Comments on the least-loss doping ratio of a junction phase shifter

The statement under comment: for an abrupt p-n phase shifter whose two sides carry equal optical weight, the free-carrier loss at fixed depletion capacitance and fixed junction voltage is least at N_A/N_D = √(a_e/a_h). Here N_D and N_A are the donor and acceptor densities, and a_e and a_h are the power absorption coefficients per unit density of electrons and holes.

1. On "abrupt": what the electrostatics assumes

The junction plane is x = 0, with the p side at x < 0 and the n side at x > 0. Each side is uniformly doped and fully ionised. The layer −x_p < x < x_n holds no mobile carriers. Outside it the material is neutral, with electron density N_D on the n side and hole density N_A on the p side. Minority carriers are left out. The static permittivity ε is the same on both sides, q is the elementary charge, and all charges and capacitances are per unit junction area.

Neutrality of the whole layer requires

q N_D x_n = q N_A x_p = Q. (1)

With W = x_n + x_p, this gives x_n = W N_A/(N_A + N_D) and x_p = W N_D/(N_A + N_D). Define

S = 1/N_A + 1/N_D.

Since x_n = Q/(q N_D) and x_p = Q/(q N_A), adding them gives W = QS/q, that is, Q = qW/S.

By Gauss's law the field magnitude rises linearly from zero at each edge to Q/ε at x = 0. The potential drop U across the layer is the area of this triangle:

U = QW/(2ε) = qW²/(2εS). (2)

2. On "capacitance": why it fixes a sum of reciprocals

Eliminating W from (2) gives Q = √(2qεU/S). The depletion capacitance is the derivative of this charge with respect to U at fixed dopings:

C = dQ/dU = √(qε/(2US)) = ε/W. (3)

The last equality follows from (2). Two consequences will be needed:

S = qε/(2UC²), (4)

Q = 2CU. (5)

Equation (4) is the constraint. At given C and U, the dopings may change as long as 1/N_A + 1/N_D keeps its value. Neither the sum N_A + N_D nor the product N_A N_D is held. Equation (3) adds that W is the same for every pair compared, although the junction plane divides it differently.

3. On "fixed built-in voltage": which voltage is held

The drop is U = V_bi + V_R, with V_bi the built-in voltage and V_R the applied bias, counted positive in reverse. Under Boltzmann statistics,

V_bi = (kT/q) ln(N_A N_D/n_i²),

where n_i is the intrinsic density. If this relation were imposed and V_bi, V_R, T and n_i were all held, the product P = N_A N_D would be fixed. Fixed C would also fix S, and hence the sum N_A + N_D = SP. The two densities would then be the roots of

t² − SPt + P = 0.

This leaves one pair and its interchange, so there would be no continuous family over which to minimise.

The premise used here is therefore that U is held. Two readings satisfy it. In the first, V_R is adjusted from one doping pair to the next to offset the change of V_bi. In the second, V_bi is a prescribed model parameter, common to all pairs, and V_R = 0. The algebra below is the same for both.

4. On "equal optical weights": how local absorption becomes modal loss

Let w(x) ≥ 0 be the weight, per unit length across the junction, with which local absorption enters the modal power absorption α. To first order in the absorption,

α = ∫ w(x) α_local(x) dx.

The local absorption is a_e N_D in the neutral n region, a_h N_A in the neutral p region, and zero in the depletion layer. The coefficients a_e and a_h are taken as independent of density. Equal weights means that w integrates to the same number g over x > 0 and over x < 0.

5. On "narrow depletion": the missing carriers do not move the optimum

Narrow is taken to mean that w has the constant value w₀ for |x| ≤ W. Since x_n and x_p are both smaller than W, this covers the depletion layer of every doping pair compared. The weight of the neutral n region is then g − w₀x_n, and that of the neutral p region is g − w₀x_p. Hence

α = g(a_e N_D + a_h N_A) − w₀(a_e N_D x_n + a_h N_A x_p).

By (1), N_D x_n and N_A x_p both equal Q/q, and by (5) Q = 2CU. Therefore

α = g(a_e N_D + a_h N_A) − 2w₀(a_e + a_h)CU/q. (6)

The last term contains no doping density once C and U are held. It lowers the loss of every compared pair by the same amount. Minimising α is thus the same task as minimising a_e N_D + a_h N_A, without first dropping the depletion term.

6. On the minimum: a proof that covers every ratio

Put r = N_A/N_D. Then S = (1 + 1/r)/N_D, so

N_D = (1 + 1/r)/S, N_A = (1 + r)/S. (7)

Every r > 0 gives one admissible pair. Since N_A = rN_D, the quantity to minimise is

a_e N_D + a_h N_A = (a_e + a_h r)(1 + 1/r)/S.

Expanding the product gives a_e + a_h + a_e/r + a_h r. The last two terms can be written as a square plus a constant:

a_e/r + a_h r = [√(a_e/r) − √(a_h r)]² + 2√(a_e a_h).

Consequently,

a_e N_D + a_h N_A = {(√a_e + √a_h)² + [√(a_e/r) − √(a_h r)]²}/S. (8)

The first term in the braces does not depend on r. The second is nonnegative and vanishes when a_e/r = a_h r. The minimum over all positive ratios is therefore unique:

N_A/N_D = √(a_e/a_h). (9)

Inserting (9) into (7) gives the densities themselves:

N_D = [1 + √(a_h/a_e)]/S, N_A = [1 + √(a_e/a_h)]/S. (10)

The least modal absorption follows from (6) and (8):

α_min = g(√a_e + √a_h)²/S − 2w₀(a_e + a_h)CU/q. (11)

7. On the square root: where it comes from

At fixed S, a change of N_D forces a change of N_A. Differentiating 1/N_A + 1/N_D = S gives

dN_A/dN_D = −N_A²/N_D².

The derivative of a_e N_D + a_h N_A along the constraint is therefore a_e − a_h N_A²/N_D². Setting it to zero gives (9) again. The exchange rate between the dopings is the square of their ratio, so the ratio itself is a square root.

The optimum does not in general divide the absorption equally. From (9),

a_h N_A/(a_e N_D) = √(a_h/a_e).

If holes absorb more strongly per carrier, the p side is the more lightly doped side and still contributes more to the first term of (6).

Demanding equal absorption, a_e N_D = a_h N_A, would give r = a_e/a_h. At this ratio the expression a_e + a_h + a_e/r + a_h r equals 2(a_e + a_h). It has the same value at r = 1. At fixed C and U, balancing the absorption of the two sides therefore gives the same loss as doping them equally. For a_e ≠ a_h, both choices lie above the minimum by 2(a_e + a_h) − (√a_e + √a_h)² = (√a_h − √a_e)², multiplied by g/S.

8. On unequal weights: what the word "equal" removes

Suppose w integrates to g_n over the n side and g_p over the p side. The first term of (6) becomes g_n a_e N_D + g_p a_h N_A, while the depletion term is unchanged. Replacing a_e by g_n a_e and a_h by g_p a_h in the square argument gives

N_A/N_D = √(g_n a_e/(g_p a_h)).

With g_n = g_p the weights cancel and (9) returns.

9. On the phase shift: what fixed capacitance keeps

Let the local refractive index fall by b_e per unit electron density and by b_h per unit hole density, with constant b_e and b_h, and let the same w weight local index changes in the effective index. A small increase dU removes N_D dx_n electrons and N_A dx_p holes per unit area. By (1) and (3), each number equals C dU/q. The effective index therefore rises by

dn_eff = w₀(b_e + b_h)C dU/q. (12)

For given w₀, b_e and b_h, fixed C fixes this small-signal response. The minimum in (9) is then also a minimum of loss at fixed phase shift per unit length and per unit voltage change.

10. Numerical illustration: a germanium junction at 4000 nm

The static relative permittivity of germanium is 16.2 at 300 K (compiled value, Ioffe Institute). It enters through the junction electrostatics. The optical wavelength enters through a_e, a_h and w.

The remaining parameters are assumed and define a model shifter:

- absorption per electron density a_e = 5 × 10⁻¹⁸ cm²
- absorption per hole density a_h = 8 × 10⁻¹⁷ cm²
- built-in voltage 0.45 V, common to all doping pairs, with no applied bias, so U = V_bi
- a uniform optical weight over a total width of 2000 nm, centred on the junction and integrating to 1, so that g = 1/2 and w₀ is the reciprocal of this width

The depletion capacitance is set at 100 nF/cm².

Equation (3) gives W = 143 nm. This is less than half the optical width, so w is constant for |x| ≤ W, as comment 5 requires. Equation (4) gives S = 2.55 × 10⁻¹⁷ cm³.

The optimum ratio from (9) is N_A/N_D = 0.250. Equation (10) then gives

N_D = 1.96 × 10¹⁷ cm⁻³, N_A = 4.90 × 10¹⁶ cm⁻³.

In (11), the first term is 2.45 cm⁻¹ and the depletion term subtracts 0.239 cm⁻¹. The least modal absorption is

α_min = 2.21 cm⁻¹.

Multiplication by 10/ln 10 turns this into 9.59 dB/cm.

For comparison, equal doping at the same C and U requires N_A = N_D = 2/S = 7.83 × 10¹⁶ cm⁻³. Equation (6) then gives 3.09 cm⁻¹. In this model, the optimum ratio lowers the free-carrier absorption by 28.5 percent relative to equal doping, with the junction capacitance unchanged.

The doping ratio N_A/N_D is varied in the plot of the modal absorption (6), with C = 100 nF/cm², U = 0.45 V and the absorption coefficients and optical weight of the model shifter held fixed. The loss is least at N_A/N_D = 0.250 and rises on either side. It reaches the same value at equal doping as at N_A/N_D = 0.0625, where a_e N_D = a_h N_A.

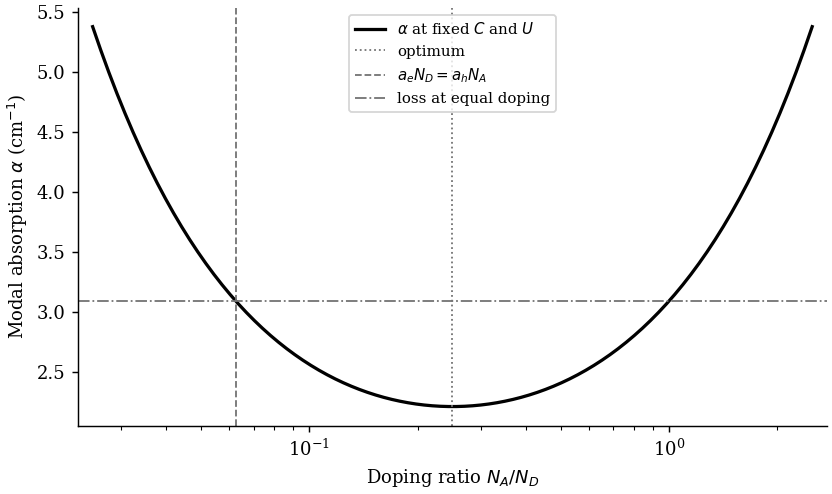

